# Choosing a field and a shortcut for a bond-breaking study

You want to simulate how an electric field speeds up the breaking of one aligned bond in a dielectric at 378 K. Relocating the minimum and the saddle at every field gives the relaxed barrier, but costs too much for a large survey. Two shortcuts need only the zero-field geometries:

- **Frozen structures:** the nuclei stay put while the electrons respond to the field.
- **Linear barrier:** the zero-field barrier falls in proportion to the field, with the slope set by the zero-field dipole difference between saddle and minimum.

The figure tests both on a two-state model with round parameters, not fitted to any material. Rates are for forward breaking, with a field-independent prefactor.

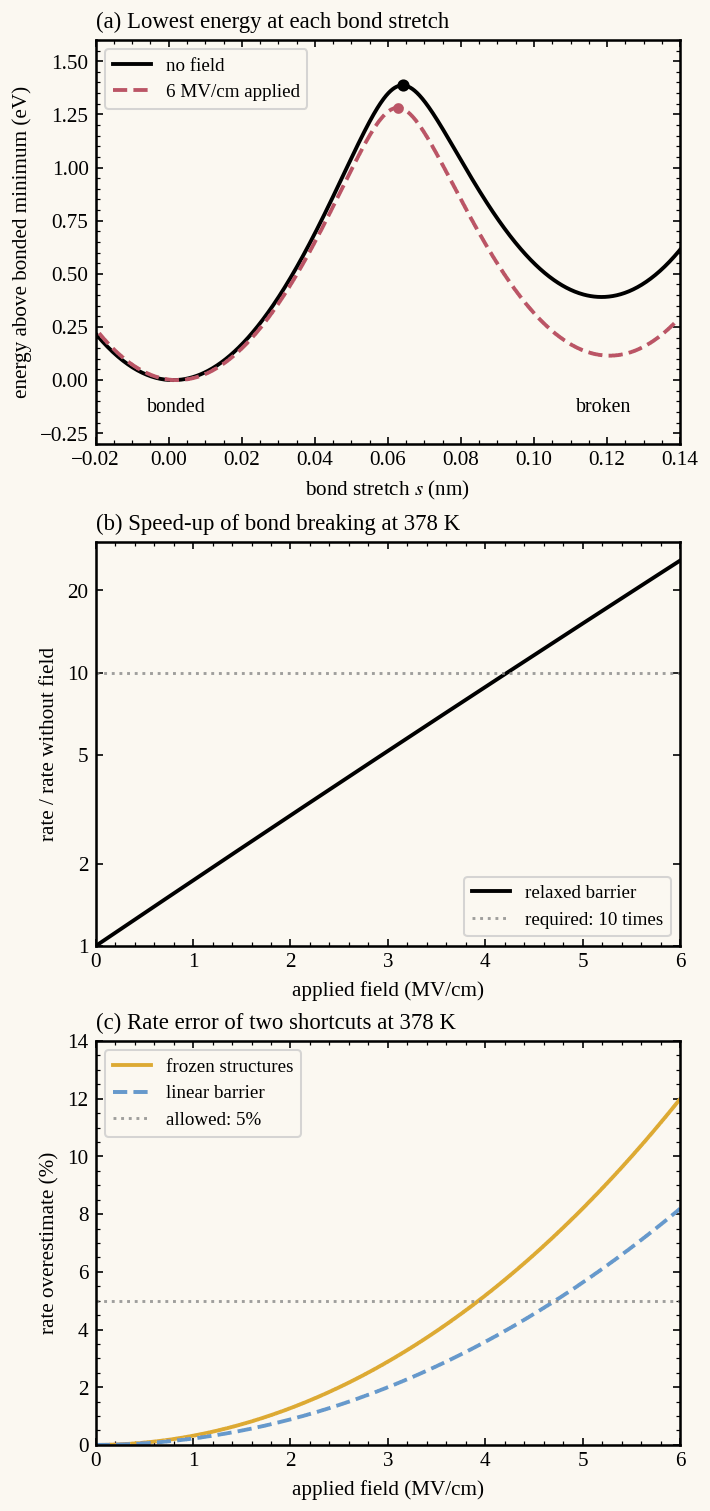

## Exercise

1. The survey will run at a single applied field. Breaking must be at least 10 times faster than without field, and the shortcut may overestimate the rate by at most 5%. Choose a shortcut and a field, leaving some margin on both requirements.
2. Convert the two errors at 6 MV/cm into barrier errors, using $k_BT=0.0326$ eV. Use them, and the markers in (a), to explain the ranking of the shortcuts.

## Solution

**1.** In (b), the line reaches the required speed-up at about 4.2 MV/cm, which sets the lowest usable field. In (c), the yellow curve passes 5% at about 3.9 MV/cm, so frozen structures fail before the bond breaks fast enough. The blue dashed curve stays within the limit up to about 4.7 MV/cm.

The choice is therefore the linear barrier, in a window from 4.2 to 4.7 MV/cm. A setting of 4.5 MV/cm gives a speed-up between 11 and 12, with an error near 4.5%.

**2.** A rate too large by a fraction $\epsilon$ means a barrier too low by $k_BT\ln(1+\epsilon)$. The right edge of (c) gives

$$\text{frozen: }0.0326\ln 1.12\approx 3.7\ \text{meV},$$

$$\text{linear: }0.0326\ln 1.082\approx 2.6\ \text{meV}.$$

Frozen structures omit only the motion of the nuclei, so that motion raises the barrier by 3.7 meV. Panel (a) shows how: with the field on, the marker at the top shifts towards smaller stretch. The old saddle geometry now lies slightly down the far side of the new top, and its energy is too low. The bonded minimum also relaxes downwards, which adds to the barrier.

The linear barrier omits the electrons' response as well. That response lowers the barrier by $3.7-2.6=1.1$ meV, so the two omissions partly cancel. The cruder shortcut wins because it leaves out two effects of opposite sign. For a bond with a different balance between them, the ranking has to be tested again.